# Intermodulation set by combined AM-AM and AM-PM

## Statement

Let an amplifier driven by a single tone of amplitude $A$ have the complex gain

$$G(A)=c_1\left[1+(p+jq)A^2+O(A^4)\right],\qquad c_1\neq 0,$$

with $p$ and $q$ real. Drive it with two tones, each of amplitude $A$. If the gain follows the envelope instantaneously, each third-order intermodulation product (IM3) has, relative to either output carrier, the amplitude ratio

$$\rho=\sqrt{p^2+q^2}\,A^2+O(A^4).$$

Let $g(A)$ be the fractional gain error and $\varphi(A)$ the phase error in radians, both taken from the single-tone gain at amplitude $A$. Then

$$\rho=\sqrt{g(A)^2+\varphi(A)^2}+O(A^4).$$

Gain error (AM-AM) and phase error (AM-PM) therefore add in quadrature at lowest order.

## Conventions and premises

**Signals.** Time dependence is $e^{+j\omega t}$, so a positive phase error is a phase advance. Amplitudes are peak values. Input and output are written with complex envelopes $z$ and $y$ about a centre frequency $\omega_0$:

$$v_{\rm in}(t)=\mathrm{Re}\{z(t)e^{j\omega_0t}\},\qquad v_{\rm out}(t)=\mathrm{Re}\{y(t)e^{j\omega_0t}\}.$$

The output $v_{\rm out}$ is the part around $\omega_0$; the harmonic zones are filtered out.

**Errors.** The gain and phase errors are measured from the small-signal gain:

$$g(A)=\left|\frac{G(A)}{c_1}\right|-1,\qquad \varphi(A)=\arg\frac{G(A)}{c_1}.$$

Gain compression thus means $g<0$.

**Premise 1: instantaneous gain.** At each instant the output envelope is

$$y(t)=G(|z(t)|)\,z(t),$$

where $G$ is the gain found with a single tone.

**Premise 2: smooth small-signal behaviour.** With $s=p+jq$,

$$G(r)=c_1[1+sr^2+R(r)],\qquad |R(r)|\le Kr^4\quad\text{for }0\le r\le r_0,$$

where $K$ is a constant and $R$ is continuous. The two-tone drive satisfies $A\le r_0/2$.

**Premise 3: two equal tones.** The tones lie at $\omega_1=\omega_0-\delta$ and $\omega_2=\omega_0+\delta$, with $0<3\delta<\omega_0$.

## Proof

### Step 1: the two-tone envelope

Let the tones have phases $\theta_1$ and $\theta_2$. Their envelope is

$$z=A\left[e^{j(-\delta t+\theta_1)}+e^{j(\delta t+\theta_2)}\right]
=2\,e^{j(\theta_1+\theta_2)/2}A\cos\!\left(\delta t+\frac{\theta_2-\theta_1}{2}\right).$$

The constant phase factor has unit magnitude, so it leaves $|z|$ unchanged and passes directly to $y$. The phase inside the cosine is a shift of the time origin. Neither changes the magnitude of a spectral component. Both can therefore be set to zero:

$$z(t)=A\left(e^{j\delta t}+e^{-j\delta t}\right).$$

### Step 2: the cubic term

This $z$ is real, so $|z|^2z=z^3$. The binomial expansion gives

$$|z|^2z=A^3\left(e^{3j\delta t}+3e^{j\delta t}+3e^{-j\delta t}+e^{-3j\delta t}\right).$$

Write $y_n$ for the coefficient of $e^{jn\delta t}$ in $y$. The corresponding output component is

$$\mathrm{Re}\{y_ne^{j(\omega_0+n\delta)t}\},$$

which has amplitude $|y_n|$. The carriers are $n=\pm1$. The components $n=\pm3$ lie at

$$\omega_0+3\delta=2\omega_2-\omega_1,\qquad \omega_0-3\delta=2\omega_1-\omega_2,$$

which are the two IM3 frequencies. Since $z(t)$ is even in time, so is $y(t)$. Hence $y_{-n}=y_n$, and the two IM3 products have equal amplitudes, as do the two carriers.

### Step 3: the remainder

The term $R(|z|)z$ also contributes to these components. A Fourier coefficient is an average of the function multiplied by a factor of unit magnitude, so it cannot exceed the function's largest magnitude. Because $|z|$ is at most twice $A$, each coefficient $\epsilon_n$ of $R(|z|)z$ obeys

$$|\epsilon_n|\le K\max|z|^5=O(A^5).$$

Collecting the linear, cubic and remainder terms gives

$$y_1=c_1\left(A+3sA^3+\epsilon_1\right),\qquad
y_3=c_1\left(sA^3+\epsilon_3\right).$$

### Step 4: the ratio

Division removes $c_1$ and one factor of $A$:

$$\frac{y_3}{y_1}=\frac{sA^2+\epsilon_3/A}{1+3sA^2+\epsilon_1/A}.$$

Both $\epsilon_1/A$ and $\epsilon_3/A$ are $O(A^4)$. The denominator is $1+O(A^2)$, and so is its reciprocal. Therefore

$$\frac{y_3}{y_1}=\left[sA^2+O(A^4)\right]\left[1+O(A^2)\right]=sA^2+O(A^4).$$

Taking the magnitude, with $|s|=\sqrt{p^2+q^2}$, yields

$$\rho=\left|\frac{y_3}{y_1}\right|=\sqrt{p^2+q^2}\,A^2+O(A^4).$$

This proves the first form of the result.

### Step 5: gain and phase errors

For the single tone, the terms through second order give

$$|1+sA^2|=\sqrt{(1+pA^2)^2+q^2A^4}=1+pA^2+O(A^4),$$

$$\arg(1+sA^2)=\arctan\frac{qA^2}{1+pA^2}=qA^2+O(A^4).$$

The remainder $R(A)$ changes each expression by $O(A^4)$. Hence

$$g(A)=pA^2+O(A^4),\qquad \varphi(A)=qA^2+O(A^4).$$

The complex number $g+j\varphi$ differs from $sA^2$ by $O(A^4)$. By the triangle inequality their magnitudes differ by no more than that order, so

$$\rho=\sqrt{g(A)^2+\varphi(A)^2}+O(A^4).\qquad\blacksquare$$

### Why the errors add in quadrature

At the upper IM3 frequency the cubic term contributes two phasors, $c_1pA^3$ from AM-AM and $jc_1qA^3$ from AM-PM. The factor $j$ sets them at a right angle. The time average of the product of the two corresponding sinusoids is zero, so their powers add:

$$\rho^2=(pA^2)^2+(qA^2)^2+O(A^6).$$

The signs of $p$ and $q$ drop out. At lowest order, gain compression and gain expansion of equal magnitude give equal IM3 amplitudes, and neither can cancel the contribution of the phase error.

## Consequences

### Readings taken at another amplitude

Suppose the errors $g_s$ and $\varphi_s$ are read with a single tone of amplitude $A_s$. At lowest order $p=g_s/A_s^2$ and $q=\varphi_s/A_s^2$, so

$$\rho\simeq\left(\frac{A}{A_s}\right)^2\sqrt{g_s^2+\varphi_s^2}.$$

The symbol $\simeq$ denotes equality at lowest order. For two tones the mean of $|z|^2$ is twice $A^2$, and the peak of $|z|$ is twice $A$. This fixes the factor for three ways of matching the drives:

| Quantity matched to the single tone | $A_s/A$ | $\rho/\sqrt{g_s^2+\varphi_s^2}$ |
|---|---|---|
| Amplitude of each tone | 1 | 1 |
| Mean input power | $\sqrt2$ | 1/2 |
| Peak envelope | 2 | 1/4 |

### Decibels and degrees

A gain change of $L$ decibels means $1+g=10^{L/20}$. For small $L$,

$$g=\ln\left(10^{L/20}\right)+O(L^2).$$

Setting $|\varphi|=|g|$ and converting radians to degrees shows that, at lowest order, a phase error of 6.60 degrees contributes as much IM3 as a gain error of one decibel. The same proportion holds for smaller errors.

### The purely cubic law

If $R=0$, Step 4 gives the ratio without truncation:

$$\rho_{\rm cub}=\frac{|s|A^2}{|1+3sA^2|}.$$

The denominator contains the change of the carriers caused by the same cubic term.

## Numerical illustration: a class AB LDMOS amplifier

Consider a model LDMOS base-station amplifier biased in class AB that satisfies the three premises. At a single-tone amplitude $A_s$, its gain is assumed to be compressed by 0.5 dB and its output phase is assumed to lag by 4 degrees, both relative to small signal. The corresponding errors are

$$g_s=10^{-L_c/20}-1,\qquad L_c>0,$$

where $L_c$ is the compression in decibels. This gives $g_s$ = −0.0559 and $\varphi_s$ = −0.0698 rad.

Two equal tones at 2139.5 MHz and 2140.5 MHz are applied with $A=A_s/2$. Their peak envelope then equals the amplitude at which the readings were taken. The IM3 products lie at 2138.5 MHz and 2141.5 MHz. The last row of the table gives

$$\rho\simeq\frac14\sqrt{g_s^2+\varphi_s^2}.$$

The result is $\rho$ = 0.0224, or -33.0 dB relative to either carrier. For a given output power of 20 W per tone, each IM3 product carries $\rho^2$ times this power, which is 10.0 mW.

The separate contributions are:

| Errors retained | IM3 relative to a carrier (dB) |
|---|---|
| AM-AM | -37.1 |
| AM-PM | -35.2 |
| Both | -33.0 |

In this model the phase error makes the larger contribution. Removing the gain error while leaving the phase error unchanged lowers IM3 by 2.2 dB.

The lowest-order IM3 from both errors together is compared with that from AM-AM or AM-PM alone as the phase lag at $A_s$ varies, with the gain compression held at 0.5 dB and $A=A_s/2$. The separate contributions are equal at a lag of 3.2 degrees, where the combined IM3 lies 3.0 dB above either one. Away from this point, the combined curve approaches the larger contribution.

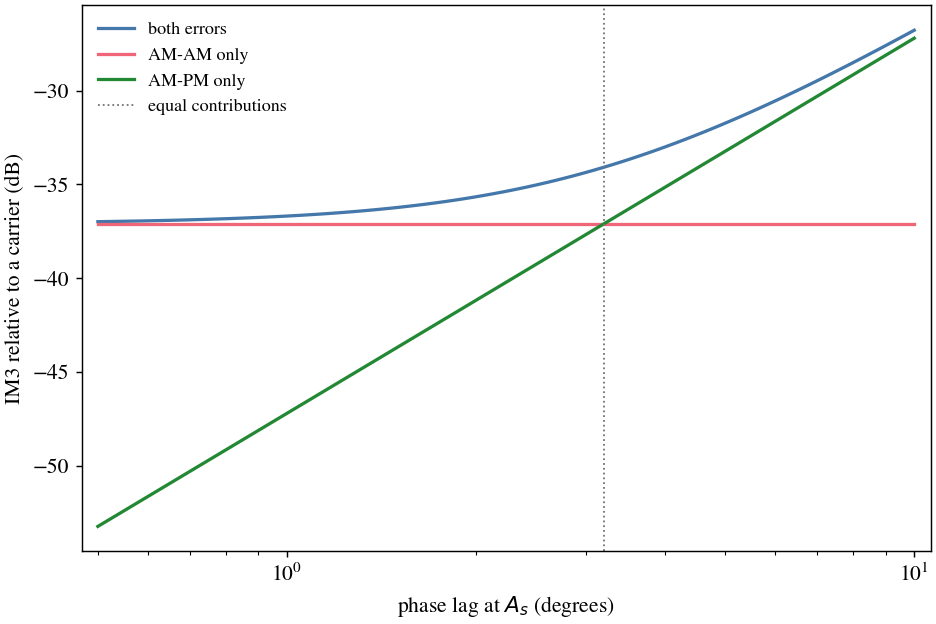

The size of the truncation can be calculated for a purely cubic amplifier that reproduces both readings at $A_s$. Its coefficient follows from

$$sA_s^2=(1+g_s)e^{j\varphi_s}-1.$$

Inserting $A=A_s/2$ into $\rho_{\rm cub}$ gives -32.8 dB relative to either carrier. For this cubic model, the lowest-order estimate differs from the untruncated ratio by 0.22 dB.